Dear Lena,

Take your gated metal wire as a chain of ions with just under one electron per ion, so that $2k_F$ lies slightly inside the zone boundary. Now change one thing at a time:

1. Raise the filling from $n$ = 0.96 to 1.04 electrons per ion.
2. Raise it from 0.96 to 1.12 instead.
3. Stretch the wire by 2 %, with the electrons per ion fixed.
4. Let the ions vibrate across the wire instead of along it.
5. Describe the same wire by a cell with two ions.

**What happens to the energy of the phonon that backscatters an electron, and to its coupling strength $|g|$?** Each change starts from the same reference wire at $n$ = 0.96. I first set out the rule, then predict the signs, then compute the sizes.

## The rule

The $N$ ions rest at $R_j=ja$ on a ring of length $L=Na$. The electrons are plane waves $L^{-1/2}e^{ikx}$, and each ion carries its potential $w(x)$ rigidly with it. For motion along the wire I write the displacement as

$$u_j=\frac{1}{\sqrt N}\sum_q l_q\,(b_q+b^\dagger_{-q})\,e^{iqR_j},\qquad l_q=\sqrt{\frac{\hbar}{2M\omega_q}},$$

with $-\pi/a<q\le\pi/a$. To first order in $u_j$ the potential changes by $-\sum_j u_j\,w'(x-R_j)$. Let $K=k'-k$ be the change of the electron's wave number, and define

$$v(K)=\frac1a\int e^{-iKx}\,w(x)\,dx .$$

Integration by parts turns the derivative into a factor $iK$, so the matrix element is

$$\langle k'|H_{\rm ep}|k\rangle=\frac{1}{\sqrt N}\sum_q\left[-iK\,v(K)\,l_q\right](b_q+b^\dagger_{-q})\;\frac1N\sum_j e^{i(q-K)R_j}.$$

On the ring, $q-K=2\pi m/(Na)$ with integer $m$. The last sum is a geometric series whose ratio has $N$-th power 1. It therefore gives zero unless the ratio itself is 1, which requires $K=q+G$ with $G$ a multiple of $2\pi/a$. Hence

$$k'=k+q+G,\qquad g=-i\,l_q\,(q+G)\,v(q+G).$$

Terms with $G=0$ are called normal, the others umklapp. The phonon frequency depends on the folded number $q$, while the force on the electron depends on the full transfer $q+G$. The predictions below follow from this division of labour.

## Where the reference wire sits

With two spin states per $k$, the filling fixes $k_F=\pi n/(2a)$, so $2k_F=\pi n/a$. I take both electron states at the Fermi points. An electron sent from $+k_F$ to $-k_F$ has $K=-2k_F$. For $0<n<2$ the folding gives

$$q=-\frac{\pi n}{a}\ (n<1,\ \text{normal}),\qquad q=\frac{\pi(2-n)}{a}\ (n>1,\ \text{umklapp}).$$

At $n=1$ both expressions give $|q|=\pi/a$, and the labels meet there without a jump in $|g|$.

For numbers I use a model wire whose parameters are all assumed: spacing $a$ = 0.4 nm, ion mass $M$ = 60 amu, and springs between neighbours of constant $C$ = 1.2 eV/Å². The ion potential is a well $w(x)=-W_0e^{-x^2/2s^2}$ with assumed depth $W_0$ = 0.2 eV and width $s$ = 0.1 nm. The spring constant, the well and the mass stay fixed in every change. Then

$$\omega_q=2\sqrt{\frac CM}\left|\sin\frac{qa}{2}\right|,\qquad v(K)=-\frac{\sqrt{2\pi}\,W_0s}{a}\,e^{-K^2s^2/2}.$$

At the reference filling, $|q|=|K|$ = 7.54 nm⁻¹. The phonon energy is 18.3 meV, the length $l_q$ is 0.0437 Å, and $|g|$ is 3.11 meV.

## Prediction by reasoning

**Change 1: filling just past one.** The transfer $2k_F$ crosses the zone boundary, so backscattering turns from normal to umklapp. The two fillings lie equally far below and above one, so $|q|$ is the same for both. The phonon energy must stay put. The absorbed phonon, however, now has positive $q$ instead of negative $q$.

The coupling does not stay put, because $|K|$ has grown. Differentiation gives

$$\frac{d\ln|K\,v(K)|}{d\ln|K|}=1-K^2s^2 .$$

From the reference wire to the highest filling, $|K|s$ runs from 0.754 to 0.880. It stays below one, so $|g|$ rises.

**Change 2: filling further past one.** Beyond half filling, more electrons mean a larger transfer but a smaller $|q|$. The new $|q|$ lies below the reference value, so the phonon energy falls. Two effects now act on $|g|$. The factor $|K\,v(K)|$ rises as before, and $l_q$ rises because the phonon is slower. Both point upwards.

**Change 3: stretching.** Both $2k_F$ and the zone boundary scale as $1/a$. Their ratio is fixed by $n$, so stretching cannot turn a normal process into an umklapp one. The product $qa$ is unchanged, and with fixed springs so is the phonon energy. The coupling loses one factor $1/a$ through $K$ and another through $v$, and the Gaussian returns part of the loss:

$$\frac{d\ln|g|}{d\ln a}=-2+K^2s^2 .$$

This is negative here, so $|g|$ falls.

**Change 4: vibration across the wire.** In three dimensions the coupling contains $(q+G)\cdot e$, with the polarisation $e$. A transverse mode has $q\cdot e=0$, but $G\cdot e$ can survive when $G$ is not parallel to $q$. This opens an umklapp route for transverse modes. On the chain every $G$ points along the wire, as $q$ does, so that route is closed too. The coupling should vanish at every filling.

**Change 5: a two-ion cell.** Nothing in the wire has moved, so neither the phonon energy nor $|g|$ may change. The label can change, because the set of reciprocal lattice vectors depends on the chosen cell.

## Prediction by calculation

**Change 1.** The transfer grows to $|K|$ = 8.17 nm⁻¹. Subtracting it from $2\pi/a$ gives $q$ = 7.54 nm⁻¹, equal in size to the reference value. With $\omega_q$ and $l_q$ unchanged,

$$\frac{|g_2|}{|g_1|}=\frac{n_2}{n_1}\exp\left[-\frac{\pi^2s^2}{2a^2}\,(n_2^2-n_1^2)\right],$$

where the subscripts mark the new filling and the reference. The coupling rises by 3.1 %. If $G$ were dropped and $q$ put in place of $q+G$, the predicted change would be zero.

**Change 2.** Now $|K|$ = 8.80 nm⁻¹ but $q$ = 6.91 nm⁻¹. The phonon energy drops to 18.0 meV, a fall of 1.6 %. The factor $|K\,v(K)|$ rises by 5.3 % and $l_q$ by 0.80 %. Together they raise $|g|$ by 6.1 %.

This change is the sharper test of the rule. With $q$ in place of $q+G$, the same formulas would give a *fall* of 3.3 %. The reciprocal lattice vector decides the sign of the response.

How does the coupling change with filling if the electron receives the full $q+G$, and how if it receives only the folded $q$? The plot shows $|g|$ for both cases, with the spacing 0.4 nm, the ion mass, the springs and the well held fixed. The two curves coincide up to $n=1$; beyond it the one with $q+G$ keeps rising, while the one with $q$ alone turns down.

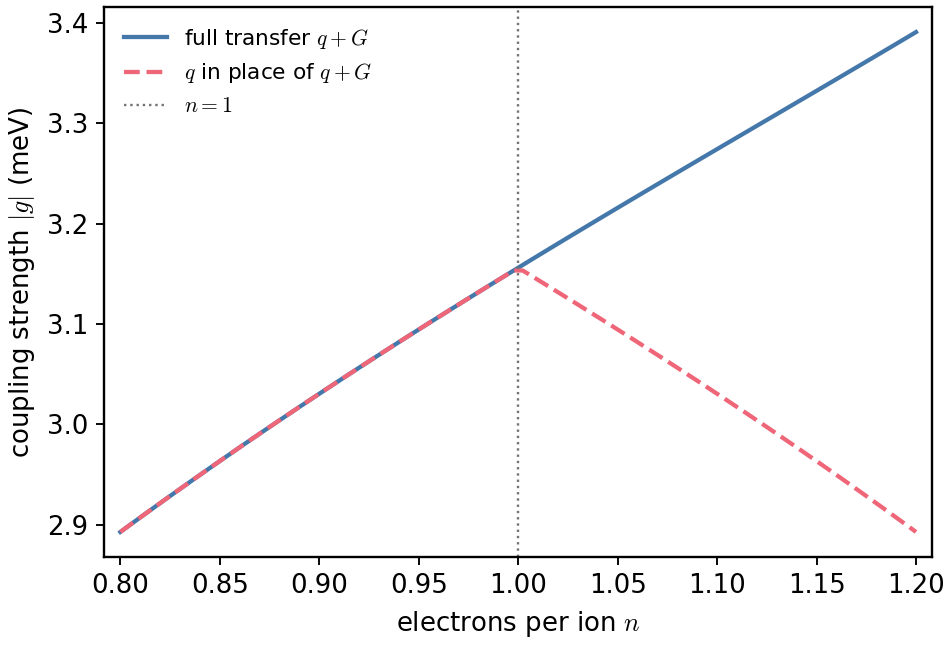

**Change 3.** The spacing becomes 0.408 nm and the transfer 7.39 nm⁻¹. The coupling becomes 3.02 meV, a fall of 2.8 %. The phonon energy remains 18.3 meV.

**Change 4.** Let the electron states be $e^{ikx}\varphi(y)$ with $|\varphi(y)|^2$ even, and let the ion potential $w(x,y)$ be even in $y$. A displacement along $y$ brings in $\partial w/\partial y$, which is odd. Its matrix element contains

$$\int|\varphi(y)|^2\,\frac{\partial w(x,y)}{\partial y}\,dy=0$$

for every $x$, and therefore for every $K$, normal or umklapp. The first-order coupling falls by 100 %. The frequency of this mode needs a transverse spring constant, which the model does not contain, so I predict no phonon energy here.

**Change 5.** A cell of length $2a$ has reciprocal lattice vectors at multiples of $\pi/a$. The reference transfer now reads

$$-\frac{\pi n}{a}=q'-\frac{\pi}{a},\qquad q'=\frac{\pi(1-n)}{a},$$

so $q'$ = 0.314 nm⁻¹, and the process carries the label umklapp. With $u_j\propto e_\sigma e^{iq'R_j}$ and $\sigma=1,2$ for the two ions of the cell, the equations of motion are

$$\omega^2\begin{pmatrix}e_1\\e_2\end{pmatrix}=\frac CM\begin{pmatrix}2&-2\cos q'a\\-2\cos q'a&2\end{pmatrix}\begin{pmatrix}e_1\\e_2\end{pmatrix}.$$

The upper root has $e_2=-e_1$ and frequency $2\sqrt{C/M}\,\cos(q'a/2)$. Since $q'a=\pi-\pi n$, this equals $2\sqrt{C/M}\,\sin(\pi n/2)$, the old frequency. The displacement pattern is $(-1)^je^{iq'R_j}=e^{iKR_j}$, the old pattern, so $|g|$ is the old coupling. The lower root has $e_2=e_1$. For even $N$ its lattice sum is $N^{-1}\sum_j(-1)^j=0$, so it takes no part in this backscattering.

## The answers side by side

| Change | Label of the process | Phonon energy | Coupling $\lvert g\rvert$ |
|---|---|---|---|
| 1. $n$ to 1.04 | umklapp | unchanged | +3.1 % |
| 2. $n$ to 1.12 | umklapp | −1.6 % | +6.1 % |
| 3. stretch by 2 % | normal | unchanged | −2.8 % |
| 4. transverse vibration | none | not predicted | −100 % |
| 5. two-ion cell | umklapp | unchanged | unchanged |

The values in meV belong to the assumed parameters. In the percentage changes $M$, $C$ and $W_0$ cancel, and the well enters only through $s/a$, in the coupling. The folding of $q$, the equal phonon energies at fillings placed symmetrically about one, and the null result of change 5 do not depend on the well. They need an evenly spaced chain. The couplings also need plane-wave electrons, rigid ions and first-order displacements.

For your gate sweep, the model gives one signature of the crossing at $n=1$: the energy of the backscattering phonon rises with filling before it and falls after it. The coupling follows one smooth function through the crossing, $|g|\propto n\,e^{-\pi^2n^2s^2/2a^2}/\sqrt{\sin(\pi n/2)}$. Over the fillings computed here it is larger on the far side, because the electron receives $q+G$ and not $q$.

Yours,
Jonas